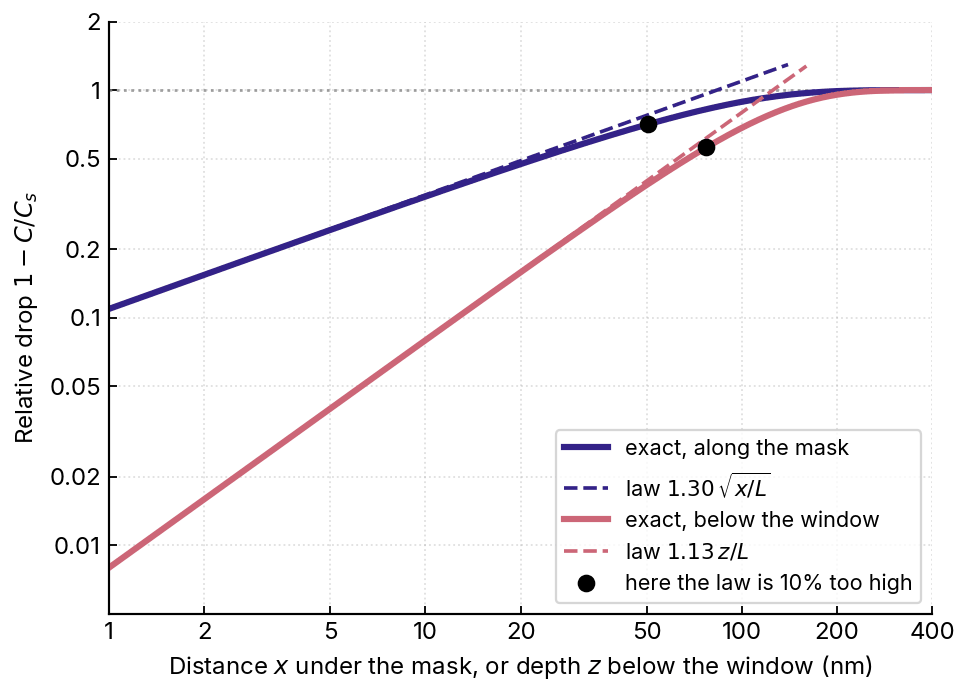

Log-log plots of this type can reveal a length that is printed nowhere on their axes. Here it is $L=2\sqrt{Dt}$, the diffusion length, with $D$ the diffusivity and $t$ the time. The curves are calculated for boron entering silicon through a wide window in an inert mask, at 1273 K for one hour. The surface concentration in the window is held at $C_s$, and $D$ is taken as constant. The vertical axis shows how far the concentration $C$ has fallen below $C_s$.

**1. Get the exponents from the straight parts.**
Count decades rather than judging angles, because a decade is longer on the horizontal axis than on the vertical one. From 1 to 10 nm the salmon curve climbs a full decade, so the drop is proportional to depth. Over the same span the blue curve climbs only half a decade, a factor of about 3, so the drop goes as $\sqrt{x}$.

The exponents reflect the boundaries. Below the window, dopant flows steadily inward from a surface at fixed concentration, which gives a linear profile. At the mask edge, a fixed-concentration surface meets one that passes no dopant, and on a flat surface that junction produces a square root. Neither exponent depends on $L$.

**2. Ask what the hidden parameter does to the picture.**
Distances enter only as $x/L$ or $z/L$. On a logarithmic axis, a larger $L$ therefore slides both curves to the right without changing their shapes. Finding $L$ means measuring that shift.

A straight line alone can't supply it: sliding a power law sideways looks the same as moving it up or down. You need either a known prefactor or a feature that breaks the straightness. This figure offers both.

**3. Use the prefactor.**
Follow the salmon dashed line up to the dotted horizontal at 1. There, $1.13\,z/L=1$, so $L=1.13\,z$. The crossing lies about a third of the way from the 100 tick to the 200 tick. On a logarithmic axis, a third of a doubling is a factor $2^{1/3}\approx1.26$, so $z\approx126$ nm and

$$L\approx1.13\times126\ \text{nm}\approx142\ \text{nm}.$$

Now do the same with the blue dashed line, interpolating between 50 and 100. Its law gives $L=1.30^2x\approx1.69\,x$ at the crossing. Your result should agree with the first to within a few percent. Expect it to be the less certain of the two: on a line of slope one half, a 5% error in height becomes a 10% error in distance.

**4. Use the bend.**
Suppose the prefactors were unknown. The solid curves still leave their straight lines at definite fractions of $L$. Below the window the exact drop is $\operatorname{erf}(z/L)$, and its linear law is 10% too high at $z=0.545\,L$. Read the depth of the lower black dot and divide by 0.545. For the curve along the mask, read the upper dot and divide by 0.358.

The order of the dots carries a lesson too: the blue curve departs from its law at the shorter distance, although its drop is already larger there. The range of a power law has to be found for each curve separately, even when both share one $L$.

**5. Turn the length into a material property.**
With $t=3600$ s,

$$D=\frac{L^2}{4t}\approx\frac{(142\ \text{nm})^2}{4\times3600\ \text{s}}\approx1.4\ \text{nm}^2/\text{s}=1.4\times10^{-14}\ \text{cm}^2/\text{s}.$$

Squaring doubles the relative error, so a 3% uncertainty in $L$ becomes about 6% in $D$. This recovers the diffusivity put into the calculation, which itself rests on rough values for boron.

**6. Carry the method over to measured profiles.**
Extract $L$ from the prefactor and from the bend separately. Here they agree because one constant $D$ governs the whole calculation. In data, a disagreement larger than the reading error would show that the model or its normalisation needs attention. A wrong $C_s$ could cause it, and so could a diffusivity that rises with doping, as boron's does at high concentration. To separate those two, measure $C_s$ independently and repeat the comparison.